# Excess layer thickness from a vent–run pressure imbalance

**Problem.** In a vapour-phase epitaxy reactor, a line carries a group III precursor in a carrier gas. A three-way valve sends the gas either to the vent manifold, which bypasses the reactor, or to the run manifold, which feeds it. A layer is grown by turning the valve to run for a time $t_g$. On vent, the line stands at a pressure higher by $\Delta p$ than the pressure to which it settles on run. Find the extra thickness that this imbalance produces, its time course, and its value in a periodic sequence of layers. Evaluate it for a trimethylaluminium line feeding an AlAs barrier.

**Result to be shown.** When the line has time to relax, the extra thickness is

$$h=\frac{\eta\,y\,V\,\Delta p\,V_m}{R\,T\,A}.$$

Here $V$ and $T$ are the volume and temperature of the line, $y$ is the number of group III atoms per molecule of gas in it, $\eta$ is the incorporation efficiency, $V_m$ is the molar volume of the solid, $A$ is the deposition area and $R$ is the gas constant.

## Premises and conventions

Amounts are in moles and flows in moles per unit time. The valve turns to run at $t=0$ and back to vent at $t=t_g$. "Excess" means the difference from a run with the same feed and the same $t_g$ but with $\Delta p=0$. A negative excess is a deficit.

**P1. Line.** The line is the fixed volume $V$ between the element that controls its flow and the switching valve. It holds an ideal gas at a spatially uniform pressure $p(t)$ and at a constant, uniform temperature $T$. The wafer temperature is a separate quantity.

**P2. Feed.** Gas enters the line at a constant total molar flow $F$ and with a constant composition, both independent of $p$. If the precursor has mole fraction $x$ and each of its molecules contains $\nu$ group III atoms, the group III fraction is defined as

$$y=\nu x. \tag{1}$$

Thus $y=x$ for a monomer and $y=2x$ for a dimer. Inside the line the gas does not react, condense, adsorb or separate.

**P3. Valve and manifolds.** The valve switches instantaneously. The vent and run manifolds are held at constant pressures $p_v$ and $p_r$. The total molar flow $Q$ out of the line is proportional to the pressure drop across the open port:

$$Q=G_v\,(p-p_v)\ \text{ on vent},\qquad Q=G_r\,(p-p_r)\ \text{ on run}, \tag{2}$$

with constant positive conductances $G_v$ and $G_r$.

**P4. Forward flow.** The flow $Q$ is positive at all times, so that no manifold gas enters the line. Step 4 turns this premise into a condition on $\Delta p$.

**P5. Initial state.** Before $t=0$ the line is in its steady state on vent and is filled with feed gas. The reactor holds no group III atoms from this line.

**P6. Reactor.** The group V species is in excess, and the rate $I(t)$ at which group III atoms enter the layer responds linearly and causally to the group III flow $J(t)$ that the line delivers to the run manifold. The response does not change with time or with the switching transient. Of any small portion delivered, the fraction $\eta$ is eventually incorporated.

**P7. Solid.** Each incorporated group III atom adds one formula unit of a binary compound, whose molar volume as grown is $V_m$ per mole of formula units. The deposit is uniform over the area $A$ and does not re-evaporate. The layer thickness $d$ is the thickness of compound that contains all the atoms incorporated from one opening of the valve.

## Step 1. The two steady states

By the ideal gas law the line holds the amount

$$n=\frac{pV}{RT}=Cp,\qquad C\equiv\frac{V}{RT}. \tag{3}$$

By P1 the capacity $C$ is a constant: it is the amount of gas stored per unit pressure. Since no molecules are made or destroyed in the line, $n$ changes at the rate inflow minus outflow:

$$C\,\frac{dp}{dt}=F-Q. \tag{4}$$

In a steady state $Q=F$. Equation (2) then gives the steady line pressure $p_0$ on vent and the steady line pressure $p_\infty$ on run:

$$p_0=p_v+\frac{F}{G_v},\qquad p_\infty=p_r+\frac{F}{G_r}. \tag{5}$$

The overpressure of the line is the difference between them:

$$\Delta p\equiv p_0-p_\infty=(p_v-p_r)+F\left(\frac1{G_v}-\frac1{G_r}\right). \tag{6}$$

For equal conductances $\Delta p$ equals the pressure difference $p_v-p_r$ between the manifolds. For unequal conductances the second term leaves an overpressure of the line even when the manifolds are at the same pressure.

## Step 2. The composition of the line stays fixed

The line starts full of feed gas (P5), nothing but feed gas enters it (P4), and nothing in it alters the composition (P2). A change of pressure multiplies the concentrations of all species by the same factor and leaves their ratios unchanged. The group III fraction is therefore $y$ throughout the line at all times.

It follows that the amount $N$ of group III atoms stored in the line, and their flow into the run manifold, are

$$N=y\,C\,p,\qquad J=\begin{cases}y\,Q, & 0<t<t_g,\\[2pt] 0, & \text{otherwise.}\end{cases} \tag{7}$$

## Step 3. The amount delivered

Solve (4) for the outflow, $Q=F-C\,dp/dt$, multiply by $y$ and integrate over the time for which the valve is on run. The pressure is continuous at the switch, because a finite flow cannot change $n$ in zero time, so $p(0)=p_0$. The group III amount delivered is

$$N_{\rm del}=\int_0^{t_g}J\,dt=yFt_g+yC\,\bigl[p_0-p(t_g)\bigr]. \tag{8}$$

The first term is what the feed supplies during $t_g$. It is the whole delivery in the reference run, where $\Delta p=0$ and the pressure stays constant. The second term is the fall in the stored amount $N$ of (7), and it is the excess. If the pressure has reached $p_\infty$ when the valve closes, the excess is

$$\Delta N=yC\,\Delta p=\frac{y\,V\,\Delta p}{RT}. \tag{9}$$

## Step 4. Relaxation of the line

**On run.** Insert the second of equations (2) into (4), and use $F=G_r(p_\infty-p_r)$ from (5):

$$C\,\frac{dp}{dt}=G_r(p_\infty-p_r)-G_r(p-p_r)=-G_r\,(p-p_\infty).$$

This linear equation, with $p(0)=p_0$, has the solution

$$p(t)=p_\infty+\Delta p\;e^{-t/\tau},\qquad \tau=\frac{C}{G_r}=\frac{V}{RT\,G_r}. \tag{10}$$

The outflow follows from (2):

$$Q(t)=F+G_r\,\Delta p\;e^{-t/\tau}. \tag{11}$$

For $\Delta p>0$ the reactor receives the steady flow plus a decaying burst. The burst has height $G_r\Delta p$ and duration $\tau$, and their product $C\Delta p$ does not contain $G_r$. At fixed $\Delta p$, a larger $G_r$ makes the burst higher and shorter and leaves its area unchanged. Putting (10) into (8) gives

$$N_{\rm del}=yFt_g+\Delta N\left(1-e^{-t_g/\tau}\right). \tag{12}$$

**Back on vent.** For $t>t_g$ the same argument, with $G_v$ and $p_0$ in place of $G_r$ and $p_\infty$, gives

$$p(t)=p_0-\bigl[p_0-p(t_g)\bigr]\,e^{-(t-t_g)/\tau_v},\qquad \tau_v=\frac{C}{G_v}. \tag{13}$$

The outflow now differs from $F$ by $-G_v[p_0-p(t_g)]\,e^{-(t-t_g)/\tau_v}$, whose time integral is $-C[p_0-p(t_g)]$. The line thus recovers the gas that it released. It does so by withholding gas from the vent, while $J=0$. The reactor receives no compensating deficit, and the excess of the opening is not cancelled by the closing.

**Condition for forward flow.** By (10) and (13) the pressure stays between $p_0$ and $p_\infty$. The outflow is positive on both ports if both of these pressures exceed both manifold pressures. Equation (5) already gives $p_0>p_v$ and $p_\infty>p_r$. The other two differences are $p_0-p_r=\Delta p+F/G_r$ and $p_\infty-p_v=F/G_v-\Delta p$. Hence P4 is met when

$$-\frac{F}{G_r}<\Delta p<\frac{F}{G_v}. \tag{14}$$

## Step 5. The excess does not depend on the valve law

Equation (8) was obtained from the balance (4) and the fixed composition, without using the form of (2). Any outflow law that keeps the flow forward and carries the line from $p_0$ to $p_\infty$ therefore gives the same $\Delta N$.

As a check, replace the law on run by a quadratic one, $Q=K(p^2-p_r^2)$ with constant $K>0$, and take $\Delta p>0$. The steady pressure now obeys $p_\infty^2=p_r^2+F/K$, and (4) becomes

$$C\,\frac{dp}{dt}=K\left(p_\infty^2-p^2\right).$$

Since the derivative of $\coth\theta$ is $1-\coth^2\theta$, the solution is

$$p=p_\infty\coth\theta,\qquad \theta=\theta_0+\frac{Kp_\infty}{C}\,t,\qquad \coth\theta_0=\frac{p_0}{p_\infty}.$$

The excess flow is $Q-F=K(p^2-p_\infty^2)=Kp_\infty^2/\sinh^2\theta$. With $dt=C\,d\theta/(Kp_\infty)$, its integral is

$$\int_0^\infty (Q-F)\,dt=Cp_\infty\int_{\theta_0}^\infty\frac{d\theta}{\sinh^2\theta}=Cp_\infty\,(\coth\theta_0-1)=C\,\Delta p .$$

Multiplication by $y$ reproduces (9), although the burst is no longer a single exponential. The remaining steps return to the linear law (2).

## Step 6. From the manifold to the layer

By P6 the incorporation rate is a convolution of the delivered flow with a response function:

$$I(t)=\eta\int_0^t g(t-t')\,J(t')\,dt',\qquad g\ge0,\qquad \int_0^\infty g(s)\,ds=1. \tag{15}$$

The function $g(s)$ is the distribution of the delay $s$ between delivery and incorporation, taken over the atoms that are incorporated. Integrate (15) over all times. The integrand is non-negative, so Tonelli's theorem allows the order of integration to be exchanged:

$$\int_0^\infty I\,dt=\eta\int_0^\infty J(t')\left[\int_{t'}^\infty g(t-t')\,dt\right]dt'=\eta\,N_{\rm del}. \tag{16}$$

The inner integral is 1 for every $t'$. Delay and mixing between the valve and the wafer thus change when the atoms arrive, and leave the incorporated amount equal to $\eta N_{\rm del}$ whatever the shape of $g$.

## Step 7. The thickness

By P7 the incorporated amount $\eta N_{\rm del}$ occupies the volume $\eta N_{\rm del}V_m$, spread over the area $A$. With (12),

$$d=\frac{\eta V_m}{A}\,N_{\rm del}=r_0\,t_g+h\left(1-e^{-t_g/\tau}\right), \tag{17}$$

where the steady growth rate is

$$r_0=\frac{\eta\,y\,F\,V_m}{A} \tag{18}$$

and the amplitude of the excess is $h=\eta V_m\Delta N/A$. Inserting (9) gives the required result:

$$\boxed{\,h=\frac{\eta\,y\,V\,\Delta p\,V_m}{R\,T\,A}\,} \tag{19}$$

By (17) the actual excess falls short of $h$ by the fraction $e^{-t_g/\tau}$, and it tends to $h$ as $t_g/\tau$ grows.

**Dimensions.** The factor $V\Delta p/(RT)$ is an amount of gas. The pure numbers $y$ and $\eta$ convert it to an amount of solid, $V_m$ converts that to a volume, and division by $A$ gives a length.

**Sign.** All other factors being positive, $h$ has the sign of $\Delta p$. A line at overpressure discharges into the reactor and thickens the layer. A line at underpressure keeps part of its feed to fill itself and thins the layer.

## Step 8. When the excess is deposited

The time course requires a definite response function. Model the reactor as a well-mixed chamber holding the amount $N_c$ of group III atoms. Let them be incorporated in the layer at the rate $k_dN_c$ and lost to the exhaust and the walls at the rate $k_wN_c$, with constant $k_d$ and $k_w$:

$$\frac{dN_c}{dt}=J-(k_d+k_w)\,N_c,\qquad I=k_dN_c .$$

With $N_c(0)=0$, the integrating factor $e^{(k_d+k_w)t}$ gives a solution of the form (15), in which

$$g(s)=\frac{e^{-s/\tau_c}}{\tau_c},\qquad \tau_c=\frac1{k_d+k_w},\qquad \eta=\frac{k_d}{k_d+k_w}.$$

The growth rate is $r=V_mI/A$. Multiply the chamber balance by $\eta V_m/A$ and insert $J=yQ$ from (11). Because $G_r=C/\tau$, the burst term is $\eta V_m\,yG_r\Delta p/A=h/\tau$, and for $0<t<t_g$

$$\tau_c\,\frac{dr}{dt}+r=r_0+\frac{h}{\tau}\,e^{-t/\tau},\qquad r(0)=0. \tag{20}$$

The constant on the right has the particular solution $r_0$. Substituting $Be^{-t/\tau}$ for the exponential term gives $B(1-\tau_c/\tau)=h/\tau$, so $B=h/(\tau-\tau_c)$. Adding the multiple of $e^{-t/\tau_c}$ that makes $r(0)=0$ yields

$$r(t)=r_0\left(1-e^{-t/\tau_c}\right)+\delta r(t),\qquad \delta r(t)=h\,\frac{e^{-t/\tau}-e^{-t/\tau_c}}{\tau-\tau_c}. \tag{21}$$

The first term is the growth rate of the reference run, and $\delta r$ is the excess rate. For $\tau_c\to\tau$ the excess rate tends to $h\,t\,e^{-t/\tau}/\tau^2$.

Setting the derivative of $\delta r$ to zero gives $e^{-t/\tau}/\tau=e^{-t/\tau_c}/\tau_c$. Provided the valve is still on run, the excess rate therefore has its extremum at

$$t_*=\frac{\tau\,\tau_c}{\tau-\tau_c}\,\ln\frac{\tau}{\tau_c},\qquad \delta r(t_*)=\frac{h}{\tau}\,e^{-t_*/\tau}. \tag{22}$$

The second expression follows from the part of (20) that is proportional to $h$, in which the derivative vanishes at $t_*$. Integrating $\delta r$ from 0 to $t\le t_g$ gives the excess deposited so far:

$$\delta d(t)=h\left[1-\frac{\tau\,e^{-t/\tau}-\tau_c\,e^{-t/\tau_c}}{\tau-\tau_c}\right]. \tag{23}$$

The bracket rises from 0 towards 1 on the time scale of the longer of $\tau$ and $\tau_c$. When $t_g$ is long compared with both, the excess is laid down at the start of the layer, next to its lower interface.

After the valve closes, $r$ decays as $r(t_g)\,e^{-(t-t_g)/\tau_c}$ and adds the thickness $\tau_c\,r(t_g)$. Integration of (20) from 0 to $t_g$ gives

$$\int_0^{t_g}r\,dt+\tau_c\,r(t_g)=r_0t_g+h\left(1-e^{-t_g/\tau}\right).$$

The left side is the whole thickness, so the chamber model agrees with (17).

## Step 9. A periodic sequence of layers

In a superlattice the line spends the time $t_g$ on run and the time $t_v$ on vent in each period. Define

$$\alpha=e^{-t_g/\tau},\qquad \beta=e^{-t_v/\tau_v},$$

and write the line pressure at the start of the $k$-th opening as $p_\infty+w_k\Delta p$, with $\Delta p\neq0$. By P5, $w_1=1$. During the opening, (10) reduces $w_k$ to $\alpha w_k$. During the following interval on vent, (13) reduces the distance from $p_0$ by the factor $\beta$. Therefore

$$w_{k+1}=1-\beta\,(1-\alpha w_k).$$

This recurrence has the fixed point $w_*=(1-\beta)/(1-\alpha\beta)$, which lies between 0 and 1. Subtracting the fixed point gives $w_{k+1}-w_*=\alpha\beta\,(w_k-w_*)$, so

$$w_k=w_*+(1-w_*)\,(\alpha\beta)^{k-1}.$$

The pressure falls by $(1-\alpha)w_k\Delta p$ during the $k$-th opening. The responses to successive openings add, because the reactor is linear. Equations (8) and (16) then give the excess of the $k$-th layer and its limit:

$$h_k=h\,(1-\alpha)\,w_k\;\longrightarrow\;f\,h,\qquad f=\frac{(1-\alpha)(1-\beta)}{1-\alpha\beta}. \tag{24}$$

Since $w_*\le w_k\le1$, the ratio $h_k/h$ lies between $f$ and $1-\alpha$. Moreover

$$f-(1-\alpha-\beta)=\frac{\alpha\beta\,(2-\alpha-\beta)}{1-\alpha\beta}>0,$$

because $\alpha$ and $\beta$ are both less than 1. For every layer, then,

$$0<1-\frac{h_k}{h}<\alpha+\beta. \tag{25}$$

To within this relative bound, the line lengthens each period by $h$ and a stack of $M$ periods by $Mh$.

## Step 10. Consequences and range of validity

**Equivalent time.** Dividing (19) by (18) removes $\eta$, $y$, $V_m$ and $A$:

$$t_e\equiv\frac{h}{r_0}=\frac{V\,\Delta p}{R\,T\,F}. \tag{26}$$

For a relaxed line, (17) becomes $d=r_0\,(t_g+t_e)$. The imbalance acts as if the valve had stayed on run for the extra time $t_e$. The thickness plotted against $t_g$ approaches a straight line of slope $r_0$ whose intercept at $t_g=0$ is $h$. The relative error is $t_e/t_g$, which is inversely proportional to the intended thickness. Shortening the opening by $t_e$ restores the intended thickness, up to the exponential term of (17).

**Dilution.** A fixed growth rate in a given reactor means a fixed product $yF$. Doubling $F$ with carrier gas added upstream of the volume $V$ halves $y$, and at unchanged $\Delta p$ and $\eta$ it halves $h$.

**Tolerance.** By (19), the requirement $|h|\le h_{\max}$ is equivalent to

$$|\Delta p|\le\Delta p_{\max}=\frac{h_{\max}\,R\,T\,A}{\eta\,y\,V\,V_m}. \tag{27}$$

**Range of validity.** Equation (17) holds under P1 to P7, with P4 secured by (14). Equation (19) is its excess term in the limit of a relaxed line, and (25) bounds the departure from that limit in a periodic sequence. Equations (20) to (23) use in addition the well-mixed chamber.

## Numerical illustration: a trimethylaluminium line feeding an AlAs barrier

**Data.** The line has a volume $V$ = 20 cm³ and a temperature $T$ = 300 K. It carries a total flow $F$ = 2 × 10⁻⁵ mol/s with a precursor mole fraction $x$ = 0.01. The run manifold is at $p_r$ = 10 kPa and the vent manifold at $p_v$ = 11 kPa. The deposition area is $A$ = 100 cm². Each of $M$ = 20 barriers is grown for $t_g$ = 10 s, with $t_v$ = 30 s on vent between barriers.

The following are assumed parameters of a model system, and the results below belong to that model.

- The trimethylaluminium is assumed to travel through the line as the dimer $\mathrm{Al_2(CH_3)_6}$, so that $\nu$ = 2.
- Both ports have the assumed conductance $G_v=G_r=G$ = 10⁻⁸ mol/(s Pa).
- The reactor is a well-mixed chamber with an assumed efficiency $\eta$ = 0.25 and an assumed time constant $\tau_c$ = 0.5 s.
- The AlAs barrier is modelled as a cubic zinc blende crystal with an assumed lattice constant $a$ = 0.57 nm, growing along [001].

**Composition and solid.** By (1), $y$ = 0.0200. The cubic cell contains four formula units, so $V_m=N_Aa^3/4$ = 27.9 cm³/mol, where $N_A$ is the Avogadro constant. One monolayer, the spacing of the Al planes along [001], is $a/2$ = 0.285 nm.

**Pressures and premises.** Equation (5) gives $p_0$ = 13 kPa and $p_\infty$ = 12 kPa, so $\Delta p$ = 1 kPa. This is less than $F/G$ = 2 kPa, so (14) is met and the flow stays forward. The capacity is $C$ = 8.02 × 10⁻⁹ mol/Pa, and the relaxation times are $\tau=\tau_v$ = 0.802 s. The bound in (25) is $\alpha+\beta$ = 3.8 × 10⁻⁶, so (19) gives the excess of every barrier to within this fraction.

**Excess thickness.** At each opening the line releases an extra $C\Delta p$ = 8.02 × 10⁻⁶ mol of gas. By (9) this contains $\Delta N$ = 1.60 × 10⁻⁷ mol of aluminium, of which $\eta\,\Delta N$ = 4.01 × 10⁻⁸ mol enters the barrier. Equation (19) gives

**$h$ = 0.112 nm, or 0.39 monolayer.**

As a check by counting atoms, the excess is $\eta\,\Delta N\,N_A/A$ = 2.41 × 10¹⁴ Al atoms per cm². A (001) plane holds $2/a^2$ = 6.16 × 10¹⁴ Al sites per cm², and the ratio of the two is again 0.39.

**Effect on the barrier.** The steady rate (18) is $r_0$ = 0.279 nm/s, so the intended thickness is $r_0t_g$ = 2.79 nm. By (17) the barrier grows to 2.90 nm. The equivalent time (26) is $t_e$ = 0.401 s, and the relative error is 4.01 %. Over the whole stack the excess adds up to $Mh$ = 2.24 nm.

**Time course.** By (22) the excess rate peaks at $t_*$ = 0.627 s, where it is 0.0638 nm/s. Equations (10) and (23) give the following values.

| $t$ (s) | $p-p_\infty$ (Pa) | $\delta d$ (nm) | $\delta d/h$ |
|---|---|---|---|
| 0.5 | 536 | 0.0207 | 0.185 |
| 1 | 287 | 0.0515 | 0.461 |
| 2 | 82.6 | 0.0907 | 0.811 |
| 5 | 1.96 | 0.111 | 0.995 |

More than three quarters of the excess is thus deposited in the first fifth of the opening.

With the imbalance, the growth rate rises faster than in the reference run, overshoots $r_0$ and then settles back to it. The curves follow (21) for $\Delta p$ = 1 kPa, $\tau$ = 0.802 s and $\tau_c$ = 0.5 s. Their difference, the excess rate $\delta r$, peaks at $t_*$ = 0.627 s, and the area under it tends to $h$ = 0.112 nm.

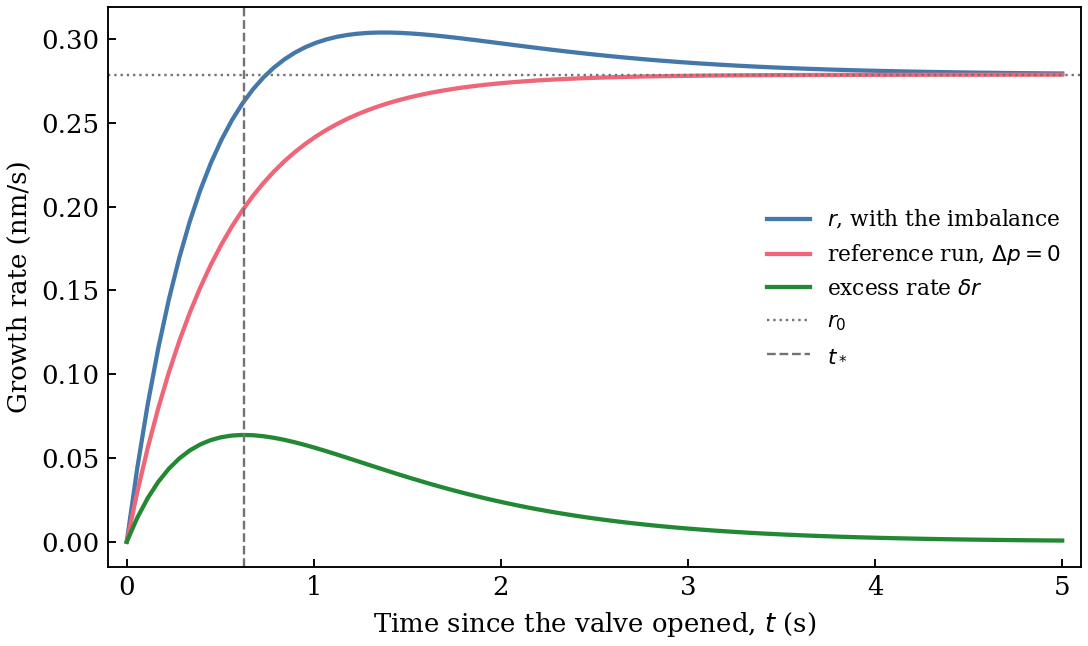

**Correction and tolerance.** At the stated imbalance, the intended thickness is recovered by shortening the opening to $t_g-t_e$ = 9.60 s. To keep the excess within one tenth of a monolayer without changing the timing, (27) requires $|\Delta p|\le$ 255 Pa.